Finite electron extinction time in a halogen afterglow

1. The model

At t = 0 the power that sustains an electronegative plasma, such as an SF₆ discharge for deep silicon etching, is switched off. The afterglow contains electrons, positive ions and negative ions, with volume-averaged densities nₑ, nₚ and nₙ. We want the time tₓ at which nₑ reaches zero, and the ion density nₓ left at that time. At each "Predict", write down your answer before reading on.

The premises are these.

P1. All ions are singly charged and the plasma is quasineutral: nₚ = nₑ + nₙ.
P2. After t = 0 there is no ionization, no detachment and no recombination in the volume.
P3. Positive ions leave for the surrounding surfaces at a rate w > 0 per ion.
P4. Electrons attach to the gas at a rate v ≥ 0 per electron, and each attachment makes one negative ion. Both v and w are measured in s⁻¹.
P5. While electrons remain, a potential barrier at the surfaces keeps all negative ions in the volume.
P6. The rates v and w are constant.

The initial densities are nₑ₀ and nₚ₀. Their ratio f = nₑ₀/nₚ₀ satisfies 0 < f < 1, so both negative species are present at the start. The premises give two balances:

dnₚ/dt = −w nₚ,   (1)

dnₙ/dt = v nₑ.   (2)

2. First route: follow the electron density in time

Predict: attachment by itself would give nₑ = nₑ₀ exp(−vt), which is positive at every finite time. What else removes electrons, and is that loss proportional to nₑ?

By P1, nₑ = nₚ − nₙ. Subtracting (2) from (1) gives

dnₑ/dt = −v nₑ − w nₚ.   (3)

The last term is the loss of electrons to the surfaces. Each departing positive ion must be matched by a departing negative charge, and with the negative ions trapped that charge is an electron. This loss is proportional to nₚ, so it does not fade as the electrons become scarce.

Equation (1) has the solution nₚ = nₚ₀ exp(−wt). Inserting it in (3) leaves a linear equation with a known source:

dnₑ/dt + v nₑ = −w nₚ₀ exp(−wt).

Predict: which factor turns the left side into a single derivative?

The factor is exp(vt), because the derivative of nₑ exp(vt) is exp(vt)(dnₑ/dt + v nₑ). Multiplying by it and integrating from 0 to t gives

nₑ exp(vt) = nₑ₀ − w nₚ₀ ∫₀ᵗ exp[(v − w)t′] dt′.   (4)

For v ≠ w the integral equals {exp[(v − w)t] − 1}/(v − w), so

nₑ = nₑ₀ exp(−vt) − w nₚ₀ [exp(−wt) − exp(−vt)]/(v − w).   (5)

Predict: the right side of (4) is a fixed stock minus a growing withdrawal. Does the withdrawal exhaust the stock even when attachment is slower than ion loss?

It does. For v ≥ w the integrand is at least 1, and the withdrawal grows without bound. For v < w it rises toward nₚ₀ w/(w − v), which is at least nₚ₀ and therefore exceeds nₑ₀. In both cases the withdrawal increases strictly, so nₑ has one zero, at a finite time.

Setting the right side of (4) to zero and dividing by nₚ₀ gives

exp[(v − w)tₓ] = 1 + f(v − w)/w.

The extinction time is therefore

tₓ = ln[1 + (nₑ₀/nₚ₀)(v − w)/w]/(v − w).   (6)

The argument of the logarithm equals (1 − f) + fv/w, which is positive. For v < w the logarithm and the denominator are both negative, so tₓ is positive there too. For v = w the integral in (4) equals t, and tₓ = f/w, which is also the limit of (6).

At tₓ, equation (3) gives the slope dnₑ/dt = −w nₚ₀ exp(−wtₓ). The electron density thus arrives at zero with a nonzero slope.

3. Second route: eliminate time and follow the composition

Start again from (1) and (2), using none of the results of section 2. Represent the plasma by a point in the plane with coordinates nₚ and nₙ. The point starts below the diagonal nₙ = nₚ, and its vertical distance from that line is the electron density. Extinction is the arrival of the point on the diagonal.

Predict: in which direction does the point move, and which combination of v and w fixes its path?

By (1) it moves toward smaller nₚ, and by (2) nₙ does not decrease. Since nₚ falls strictly, it can replace time as the independent variable. Define the rate ratio r = v/w and the electron fraction y = nₑ/nₚ. Dividing (2) by (1) gives

dnₙ/dnₚ = −r y.   (7)

The rates enter the path through their ratio r. Quasineutrality says nₙ = (1 − y)nₚ, whose derivative is

dnₙ/dnₚ = 1 − y − nₚ dy/dnₚ.

Equating this with (7) gives

nₚ dy/dnₚ = 1 + (r − 1)y.   (8)

Predict: can y settle at some positive value before the point reaches the diagonal?

That would require the right side of (8) to vanish. It equals (1 − y) + ry, which is positive throughout 0 ≤ y ≤ f. Hence y keeps falling as nₚ falls. Separate the variables:

dnₚ/nₚ = dy/[1 + (r − 1)y].

Integrate from the final state, with y = 0 and nₚ = nₓ, to the initial state, with y = f and nₚ = nₚ₀. For r ≠ 1,

ln(nₚ₀/nₓ) = ln[1 + (r − 1)f]/(r − 1).   (9)

For r = 1 the right side is replaced by f. In either case it is finite, so nₓ > 0: the path meets the diagonal away from the origin. The electrons are gone while ions of both signs remain, and we have found how many remain without finding any density as a function of time.

Predict: how can the elapsed time be recovered from the path?

The positive ions serve as a clock. By (1), a step along the path takes the time dt = −dnₚ/(w nₚ). Adding the steps from nₚ₀ down to nₓ at constant w gives

tₓ = (1/w) ln(nₚ₀/nₓ).   (10)

Insert (9), and use w(r − 1) = v − w:

tₓ = ln[1 + f(v − w)/w]/(v − w).

This is (6), now obtained from the path in the density plane.

Predict: does faster attachment shorten or lengthen the life of the electrons, and does it leave more ions or fewer?

Combining the clock with (8) gives dt = −dy/[w(1 − y) + vy]. Raising v or w enlarges the denominator at every y between 0 and f, so either change shortens tₓ. At fixed w and f, a shorter tₓ means a larger nₓ, by (10).

The longest time at fixed w and f belongs to v = 0, where tₓ = −ln(1 − f)/w and nₓ = (1 − f)nₚ₀. In that case the negative ions keep their initial density and the positive ions decay until they match it. If instead w tends to zero at fixed v > 0, the logarithm in (6) diverges. The finite extinction time therefore needs the loss to the surfaces.

4. What each route assumes

Both routes use P1 to P5, and both apply to the interval 0 ≤ t ≤ tₓ. Their agreement checks the solution of (1) and (2); it does not test the premises that they share. They differ in how they use P6.

Predict: let the rates change during the afterglow. Which steps survive in each route?

The first route rests on linearity. It needs v and w to be prescribed functions of time, independent of the unknown densities, but it allows their ratio to vary. Define A(t) = ∫₀ᵗ v dt′ and B(t) = ∫₀ᵗ w dt′. Then nₚ = nₚ₀ exp(−B), the integrating factor is exp(A), and the steps leading to (4) show that tₓ is the time t at which

∫₀ᵗ w exp(A − B) dt′ = f.   (11)

Constant rates were needed to evaluate this integral in the form (6). Since A ≥ 0, the integral is at least ∫₀ᵗ w exp(−B) dt′ = 1 − exp(−B). The electrons therefore vanish no later than the moment at which B reaches −ln(1 − f), whatever the history of the attachment rate.

The second route rests on a constant ratio r. The two rates may share any positive factor, which may depend on time or on the densities, because that factor cancels in (7). The path is then unchanged. Since B = ln(nₚ₀/nₚ), the point reaches the diagonal, with the same surviving density (9), provided B reaches the right side of (9) at a finite time. A constant w was needed in the last step, the clock (10).

As an example, multiply both rates by 1/(1 + t/τ), with τ a positive time constant. Let t₀ be the value of (6) for the initial rates. Now B = wτ ln(1 + t/τ), with w the initial ion loss rate. This grows without bound, so it reaches the right side of (9), which equals wt₀, at the finite time

tₓ = τ[exp(t₀/τ) − 1].   (12)

The slowing rates delay extinction and leave the same nₓ.

5. The ion–ion plasma

Predict: after tₓ, positive ions continue to leave. Can the negative ions stay trapped?

They cannot, since quasineutrality would then require a negative electron density. With nₑ = 0 the plasma is an ion–ion plasma, nₙ = nₚ, and both densities must fall together. By P2 there is no sink in the volume, so negative ions go to the surfaces as fast as positive ions do.

Assume that w keeps its constant value after tₓ and that the flux is uniform over all surfaces, including an unbiased wafer. Let L be the plasma volume divided by the total surface area. The negative-ion flux onto the wafer is then L w nₓ exp[−w(t − tₓ)]. If the power stays off until t₁ > tₓ, the number of negative ions delivered per unit area in one pulse is

D = L nₓ {1 − exp[−w(t₁ − tₓ)]}.   (13)

For t₁ ≤ tₓ the model delivers none during the off phase. Equation (6) thus sets the off time that must be exceeded for negative ions to reach the wafer.

Predict: how small must the electron fraction become before negative ions can compete with electrons in crossing the barrier?

Take both species to be Maxwellian, with temperatures Tₑ ≥ Tₙ and masses mₑ and M, facing a barrier of height eφ ≥ 0. Here e is the elementary charge and k is the Boltzmann constant. A species of density n, mass m and temperature T sends the flux Γ = n √[kT/(2πm)] exp(−eφ/kT) over the barrier. In the ratio of the two fluxes, the square root of Tₙ/Tₑ and the ratio of the exponentials are each at most 1, so

Γₙ/Γₑ ≤ ε(1 − y)/y,   with ε = √(mₑ/M).   (14)

The bound is below 1 as long as y exceeds y₁ = ε/(1 + ε). With constant rates any instant can serve as the initial one, so the time needed to go from y₁ to zero is (6) with f replaced by y₁:

δt = ln[1 + y₁(v − w)/w]/(v − w).   (15)

For f > y₁, the negative-ion flux evaluated along the solution (5) can match the electron flux no earlier than δt before tₓ.

6. A model SF₆ afterglow

Take a pressure p = 20 mTorr and an off time of 100 µs. The following are assumed parameters, and the results belong to this model: a gas temperature T of 300 K, an effective attachment coefficient kₐ = 2 × 10⁻¹⁰ cm³/s per gas molecule, w = 2000 s⁻¹, nₚ₀ = 1 × 10¹⁰ cm⁻³, f = 0.1 and L = 2 cm.

The ideal gas law gives the gas density N = p/(kT) = 6.44 × 10¹⁴ cm⁻³. The attachment rate is v = kₐN = 1.29 × 10⁵ s⁻¹, so r = 64.4. Equations (6) and (9) give

tₓ = 15.7 µs,   nₓ/nₚ₀ = 0.969.

Attachment by itself would have left 13 % of the electrons at that time.

The electron density (5), with both losses acting, is compared in the figure with the decay under each loss alone, for f = 0.1, v = 1.29 × 10⁵ s⁻¹ and w = 2000 s⁻¹. Attachment alone gives an exponential that never reaches zero, while the surface loss alone removes the last electrons at 52.7 µs. With both, the density first stays close to the exponential, then falls away from it and reaches zero with a nonzero slope at tₓ = 15.7 µs.

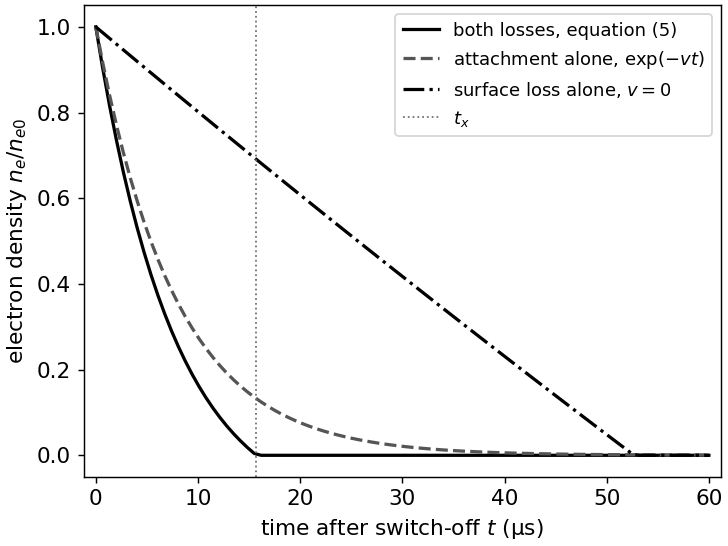

Predict: with v so much larger than w, do nearly all the electrons end up as negative ions?

The number attached per unit volume is the gain in negative ions, nₓ − (1 − f)nₚ₀. This is 69 % of nₑ₀, and the other 31 % go to the surfaces. The surface loss takes this share because in (3) w multiplies nₚ, whereas v multiplies the smaller density nₑ.

The off time exceeds tₓ, and (13) gives D = 3.0 × 10⁹ negative ions per cm² per pulse. Taking the negative ion to be SF₆⁻, of mass 146 amu, the bound (14) starts at 0.017 and reaches 1 at y₁ = 0.0019. By (15) this happens δt = 0.91 µs before extinction, an interval equal to 5.8 % of tₓ. If both rates decline as in (12), with an assumed τ = 20 µs, extinction moves to 23.9 µs.

Predict: at the same constant w and the same f, does raising v from 10w to 100w shorten tₓ tenfold?

Equations (6) and (9) give:

v = 0:   tₓ = 52.7 µs,   nₓ/nₚ₀ = 0.900
v = w:   tₓ = 50 µs,   nₓ/nₚ₀ = 0.905
v = 10w:   tₓ = 35.7 µs,   nₓ/nₚ₀ = 0.931
v = 100w:   tₓ = 12.1 µs,   nₓ/nₚ₀ = 0.976

The time shortens by a factor of 2.96, less than ten, because the logarithm in (6) grows with v and partly offsets the growth of the denominator.